# Limits and scaling of the Hopf threshold in an electronegative plasma source

An inductive source fed with NF₃ and Ar holds free electrons of density $n$ and F⁻ ions of density $m$. Near the capacitive-to-inductive transition the absorbed power, and with it the ionisation rate, depends strongly on $n$. This tutorial derives when a steady operating point gives way to oscillation, and how the threshold and frequency scale with each parameter.

## 1. Model and conventions

The volume-averaged balances are

$$\frac{dn}{dt}=S(n)-n(a+bm),\qquad \frac{dm}{dt}=kn-gm .$$

- $S(n)$ is the ionisation source, a smooth function of $n$ set by the power coupling.
- $a$ is the electron loss frequency without the influence of F⁻. It includes attachment, so $a\ge k$.
- $b$ describes the additional electron loss caused by F⁻.
- $k$ is the frequency at which an electron attaches and forms F⁻.
- $g$ is the loss frequency of F⁻, through a channel that releases no electron.

All four coefficients are positive constants. Quasi-neutrality fixes the positive-ion density as $n+m$.

At the steady point $(n_0,m_0)$,

$$m_0=\frac{kn_0}{g},\qquad S(n_0)=n_0L,\qquad L=a+bm_0 .$$

The power coupling enters through the logarithmic slope at this point,

$$s=\left.\frac{d\ln S}{d\ln n}\right|_{n_0},\qquad \sigma=s-1 .$$

When one parameter is varied below, $n_0$ and the other named parameters are held. The source level $S(n_0)$ is adjusted to keep the steady state, and $s$ is treated as independently adjustable.

The numerical example is a model system with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $n_0$ | 10¹⁰ cm⁻³ |
| $a$ | 30000 s⁻¹ |
| $b$ | 10⁻⁷ cm³ s⁻¹ |
| $k$ | 20000 s⁻¹ |
| $g$ | 2000 s⁻¹ |

They give $m_0=$ 1.00 × 10¹¹ cm⁻³ and $m_0/n_0=$ 10. All numerical results below belong to this model system.

## 2. Threshold and frequency

Since $S'(n_0)=sS(n_0)/n_0=sL$, the Jacobian at the steady point is

$$J=\begin{pmatrix}\sigma L&-bn_0\\ k&-g\end{pmatrix}.$$

Together with $g$, two combinations fix the eigenvalues:

$$X=\sigma L,\qquad K=bkn_0=g\,bm_0 .$$

Here $X$ is the net electron feedback rate and $K$ has the dimension of a frequency squared. The trace and determinant are

$$\operatorname{tr}J=X-g,\qquad \det J=K-gX,$$

and the eigenvalues follow from the quadratic formula:

$$\lambda_\pm=\frac{X-g}{2}\pm i\sqrt{K-\frac{(X+g)^2}{4}} .$$

A purely imaginary, nonzero pair requires zero trace and positive determinant. Zero trace means $X=g$; the determinant is then $K-g^2$. Therefore

$$\boxed{(s_c-1)(a+bm_0)=g,\qquad \omega=\sqrt{g(bm_0-g)},\qquad bm_0>g.}$$

In terms of the held parameters,

$$\sigma_c=s_c-1=\frac{g^2}{K+ag},\qquad \omega=\sqrt{K-g^2}.$$

The real part of the pair changes with $\sigma$ at the rate $L/2>0$, so the pair crosses the imaginary axis. The Hopf theorem then gives a branch of small periodic orbits at the threshold. Their stability depends on the second and third derivatives of $S$, which $s$ does not determine.

For the example, $s_c=$ 1.05, $\omega=$ 4000 s⁻¹ and $\omega/2\pi=$ 637 Hz.

The F⁻ equation also fixes the relative modulation. For perturbations proportional to $e^{i\omega t}$,

$$\frac{\delta m/m_0}{\delta n/n_0}=\frac{g}{g+i\omega}.$$

At threshold its magnitude is $g/\sqrt K$, or 0.447 in the example, and F⁻ lags the electrons by $\arctan(\omega/g)=$ 63.4 degrees.

## 3. Dimensional analysis

Let $x=n/n_0$, $y=m/m_0$, $\tau=gt$ and $\varphi(x)=S(n_0x)/S(n_0)$. The balances become

$$\frac{dx}{d\tau}=(\alpha+\beta)\varphi(x)-x(\alpha+\beta y),\qquad \frac{dy}{d\tau}=x-y,$$

$$\alpha=\frac ag,\qquad \beta=\frac{bm_0}{g}=\frac{K}{g^2},\qquad \varphi(1)=1,\quad \varphi'(1)=s .$$

Time, electron density and F⁻ density have been given independent scales. Five dimensional parameters $(a,b,k,g,n_0)$ therefore reduce to two groups, with $s$ as a third number. The threshold is

$$\sigma_c=\frac1{\alpha+\beta},\qquad \frac{\omega}{g}=\sqrt{\beta-1}.$$

Two sources with equal $\alpha$, $\beta$ and $s$ have the same linear response when time is measured in units of $1/g$. Multiplying $a$, $k$, $g$ and $bn_0$ by one factor leaves $s_c$ unchanged and multiplies $\omega$ by that factor.

The condition $a\ge k$ gives $\alpha\ge k/g=m_0/n_0$. Since $\beta>0$,

$$\sigma_c<\frac{n_0}{m_0}.$$

The excess slope needed for oscillation is thus smaller than the inverse of the F⁻-to-electron density ratio. In the example, $\alpha=$ 15 and $\beta=$ 5.

## 4. Regimes of the power-coupling slope $s$

Let the operating point be held while $s$ changes. For $\beta>1$, equivalently $g<\sqrt K$, the eigenvalue formula gives three successive boundaries in $X=\sigma L$:

$$g\;<\;2\sqrt K-g\;<\;\frac Kg .$$

The first inequality follows from $\sqrt K>g$; the second is $(\sqrt K-g)^2>0$ divided by $g$.

| Boundary | Change in the linear response | $s$ in the example |
|---|---|---|
| $X=g$ | Damped oscillation becomes growing oscillation | 1.05 |
| $X=2\sqrt K-g$ | Growing oscillation becomes growth without oscillation | 1.17 |
| $X=K/g$ | One of two positive eigenvalues turns negative | 1.25 |

**Slope near one.** At $s=1$ the real part is $-g/2$. If $K>g^2/4$, the response oscillates at $\omega_1=\sqrt{K-g^2/4}$. Expanding the square root for small $X$ gives

$$\operatorname{Im}\lambda_+=\omega_1-\frac{gX}{4\omega_1}+O(X^2),\qquad \operatorname{Re}\lambda_+=\frac{X-g}{2}.$$

For every $s\le1$ the trace is negative and the determinant positive, so the steady point is linearly stable.

**Slope near threshold.** Put $X=g+\varepsilon$. Then

$$\operatorname{Re}\lambda_+=\frac\varepsilon2,\qquad \operatorname{Im}\lambda_+=\omega-\frac{g\varepsilon}{2\omega}+O(\varepsilon^2).$$

If $s$ exceeds $s_c$ by 0.01, the growth rate is 200 s⁻¹. The oscillating part has angular frequency 3890 s⁻¹ from the full formula and 3900 s⁻¹ from the first-order formula.

**Steep source.** For $X\to\infty$, write the characteristic equation as $(\lambda-X)(\lambda+g)+K=0$. Its roots separate into

$$\lambda_1=X-\frac KX+O(X^{-2}),\qquad \lambda_2=-g+\frac KX+O(X^{-2}).$$

The first is direct electron growth at the feedback rate. The second is F⁻ relaxation at its own loss frequency.

## 5. Regimes of the F⁻ loss frequency $g$

Hold $a$ and $K$. Two scales appear:

$$g_x=\frac Ka,\qquad g_*=\sqrt K .$$

At $g_x$ the two electron losses $a$ and $bm_0$ are equal. At $g_*$ the Hopf frequency vanishes. The example has $g_x=$ 667 s⁻¹ and $g_*=$ 4470 s⁻¹, so its $g$ lies between them.

**Slow F⁻ loss.** For $g\ll g_x$, expansion of the denominator gives

$$\sigma_c=\frac{g^2}{K}\left[1-\frac{g}{g_x}+O\!\left(\frac{g^2}{g_x^2}\right)\right].$$

For $g\ll g_*$,

$$\omega=\sqrt K\left[1-\frac{g^2}{2K}+O\!\left(\frac{g^4}{K^2}\right)\right].$$

Slow F⁻ loss lowers the required excess slope quadratically, while the frequency tends to a constant.

**Intermediate F⁻ loss.** If $a>\sqrt K$, then $g_x<g_*$. In the range $g_x\ll g<g_*$,

$$\sigma_c=\frac ga\left[1-\frac{g_x}{g}+O\!\left(\frac{g_x^2}{g^2}\right)\right].$$

The quadratic law has become linear. With $r=g_x/g$, the ratio of this two-term estimate to the full result is $(1-r)(1+r)=1-r^2$. Its relative shortfall is therefore $r^2$, equal to 0.111 in the example.

**Approach to zero frequency.** Put $g=g_*-\delta$ with $\delta>0$. Since $\omega^2=\delta(2g_*-\delta)$,

$$\omega=\sqrt{2g_*\delta}\left[1-\frac{\delta}{4g_*}+O\!\left(\frac{\delta^2}{g_*^2}\right)\right].$$

**Fast F⁻ loss.** For $g>g_*$, the determinant vanishes before the trace when $s$ is raised. The first instability has a real eigenvalue and occurs at

$$\sigma_{\rm stat}=\frac{K}{K+ag}.$$

This boundary has a direct graphical meaning. After F⁻ is eliminated through $m=kn/g$, the determinant is $g$ times the slope of electron loss minus electron source. At zero determinant the two curves are tangent.

For $g\gg g_x$ and $g>g_*$,

$$\sigma_{\rm stat}=\frac{g_x}{g}\left[1-\frac{g_x}{g}+O\!\left(\frac{g_x^2}{g^2}\right)\right].$$

The first stability limit rises with $g$ below $g_*$ and falls above it. Its maximum is

$$\sigma_{\max}=\frac{\sqrt K}{a+\sqrt K},$$

or 0.130 in the example. Faster F⁻ removal thus widens the stable range of $s$ up to $g_*$, then narrows it.

The curves of zero trace and zero determinant cross at $g_*$, and the lower of the two is the first stability limit on either side. They show the excess slope $\sigma$ against $g$, with $a=$ 30000 s⁻¹ and $K=$ 2.00 × 10⁷ s⁻² held.

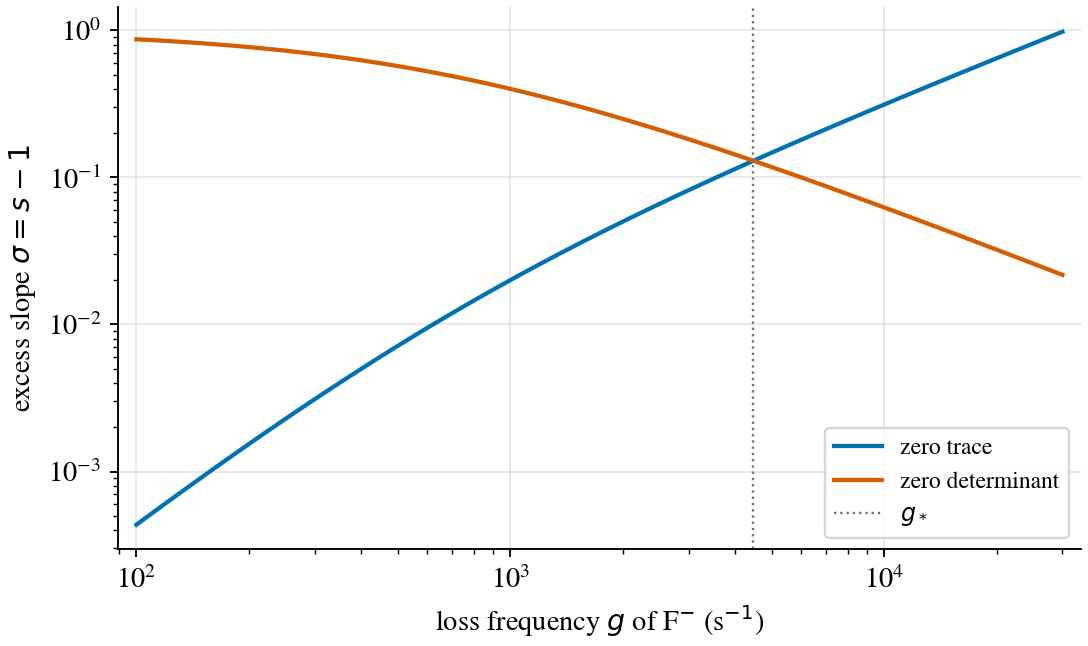

The following table changes $g$ and holds $n_0,a,b,k$.

| $g$ (s⁻¹) | $m_0/n_0$ | First instability | $s-1$ at the limit | $\omega/2\pi$ (Hz) |
|---|---|---|---|---|
| 200 | 100 | Hopf | 0.00154 | 711 |
| 2000 | 10 | Hopf | 0.0500 | 637 |
| 4000 | 5 | Hopf | 0.114 | 318 |
| 6000 | 3.33 | Real eigenvalue | 0.100 | 0 |

## 6. Regimes of the electron loss frequency $a$

Hold $K$ and $g$, with $g<\sqrt K$. The frequency $\omega=\sqrt{K-g^2}$ does not contain $a$. The threshold does, with a crossover at $a_x=K/g=bm_0$.

For $a\ll a_x$,

$$\sigma_c=\frac{g^2}{K}\left[1-\frac{a}{a_x}+O\!\left(\frac{a^2}{a_x^2}\right)\right],$$

and for $a\gg a_x$,

$$\sigma_c=\frac ga\left[1-\frac{a_x}{a}+O\!\left(\frac{a_x^2}{a^2}\right)\right].$$

Larger electron loss therefore lowers the excess slope needed for instability. The steady state explains this: greater loss needs a greater source, and the same $s>1$ then produces a larger net feedback rate $S'(n_0)-L=(s-1)L$.

The condition $a\ge k$ restricts the first regime. From $k\le a<a_x=bkn_0/g$ follows $bn_0>g$. The example has $bn_0=$ 1000 s⁻¹, below $g$, so no permitted value of $a$ reaches that regime while the other parameters are held.

## 7. Regimes of $b$ and electron density $n_0$

With $a$, $k$ and $g$ held, $b$ and $n_0$ enter through their product. Define

$$n_x=\frac{ag}{bk},\qquad n_*=\frac{g^2}{bk}.$$

Then

$$\sigma_c=\frac{g/a}{1+n_0/n_x},\qquad \omega=g\sqrt{\frac{n_0}{n_*}-1}\quad(n_0>n_*).$$

The example has $n_*=$ 2.00 × 10⁹ cm⁻³ and $n_x=$ 3.00 × 10¹⁰ cm⁻³.

- **Small density, $n_0<n_*$.** The first instability has a real eigenvalue. For $n_0\ll n_x$ its threshold is $\sigma_{\rm stat}=(n_0/n_x)[1-n_0/n_x+\cdots]$.
- **Intermediate density, $n_*<n_0\ll n_x$.** This range requires $a>g$. The Hopf threshold is $\sigma_c=(g/a)[1-n_0/n_x+\cdots]$.
- **Large density, $n_0\gg n_x$ and $n_0\gg n_*$.** Here $\sigma_c=(g/a)(n_x/n_0)[1-n_x/n_0+\cdots]$ and $\omega=g\sqrt{n_0/n_*}\,[1-n_*/(2n_0)+\cdots]$.

The same statements hold for $b$ at fixed $n_0$, with $b_x=ag/(kn_0)$ and $b_*=g^2/(kn_0)$. At large values the excess slope varies as $(bn_0)^{-1}$ and the frequency as $(bn_0)^{1/2}$.

## 8. Regimes of attachment frequency $k$

Attachment acts twice: it produces F⁻ and removes electrons. Write $a=w+k$, where $w$ collects the other electron losses in $a$, and hold $w,b,n_0,g$. Substitution gives

$$\sigma_c=\frac{g^2}{gw+k(g+bn_0)}=\frac{g/w}{1+k/k_x},\qquad k_x=\frac{gw}{g+bn_0},$$

$$\omega=\sqrt{bn_0(k-k_*)},\qquad k_*=\frac{g^2}{bn_0}.$$

The example has $w=$ 10000 s⁻¹, $k_*=$ 4000 s⁻¹ and $k_x=$ 6670 s⁻¹. Its attachment frequency is above both.

Below $k_*$ the first instability has a real eigenvalue, at

$$\sigma_{\rm stat}=\frac{bn_0k}{gw+k(g+bn_0)}=\frac{bn_0k}{gw}\left[1-\frac{k}{k_x}+\cdots\right]\quad(k\ll k_x).$$

On the Hopf branch, for $k_*<k\ll k_x$,

$$\sigma_c=\frac gw\left[1-\frac{k}{k_x}+\cdots\right].$$

For $k\gg k_x$ and $k\gg k_*$,

$$\sigma_c=\frac{g^2}{k(g+bn_0)}\left[1-\frac{k_x}{k}+\cdots\right],\qquad \omega=\sqrt{bn_0k}\left[1-\frac{k_*}{2k}+\cdots\right].$$

If $k$ is proportional to the NF₃ density at fixed electron energy distribution, these are also the scaling laws for NF₃ density under the stated held parameters.

## 9. Link to the capacitive-to-inductive transition

Represent the source locally by capacitive and inductive parts,

$$S(n)=C_cn^{p_c}+C_in^{p_i}.$$

Let $f$ be the inductive fraction of $S$ at $n_0$. Differentiation gives the weighted mean

$$s=(1-f)p_c+fp_i .$$

For $p_i>p_c$, the Hopf condition becomes

$$f_c=\frac{1+\sigma_c-p_c}{p_i-p_c},\qquad 0<f_c<1 .$$

With assumed exponents $p_c=$ 0 and $p_i=$ 2, the example reaches the threshold at $f_c=$ 0.525. The source level and $n_0$ are held while the fraction changes. Growth loses its oscillating form at $f=$ 0.587.

## 10. Local scaling exponents

Between asymptotic regimes, logarithmic derivatives give the response to a small fractional change. At fixed $a$ and $K$,

$$\frac{\partial\ln\sigma_c}{\partial\ln g}=2-\frac{ag}{K+ag},\qquad \frac{\partial\ln\omega}{\partial\ln g}=-\frac{g^2}{K-g^2}.$$

The first exponent lies between 1 and 2, the two limiting powers found in Section 5. At fixed $a$ and $g$,

$$\frac{\partial\ln\sigma_c}{\partial\ln K}=-\frac{K}{K+ag},\qquad \frac{\partial\ln\omega}{\partial\ln K}=\frac{K}{2(K-g^2)}.$$

| Changed quantity | Exponent of $\sigma_c$ | Exponent of $\omega$ |
|---|---|---|
| $g$, with $a,K$ held | 1.25 | −0.250 |
| $K$, with $a,g$ held | −0.250 | 0.625 |

Thus, at this operating point, a small increase in F⁻ loss raises the Hopf threshold and lowers its frequency. A small increase in $bn_0$ does the reverse.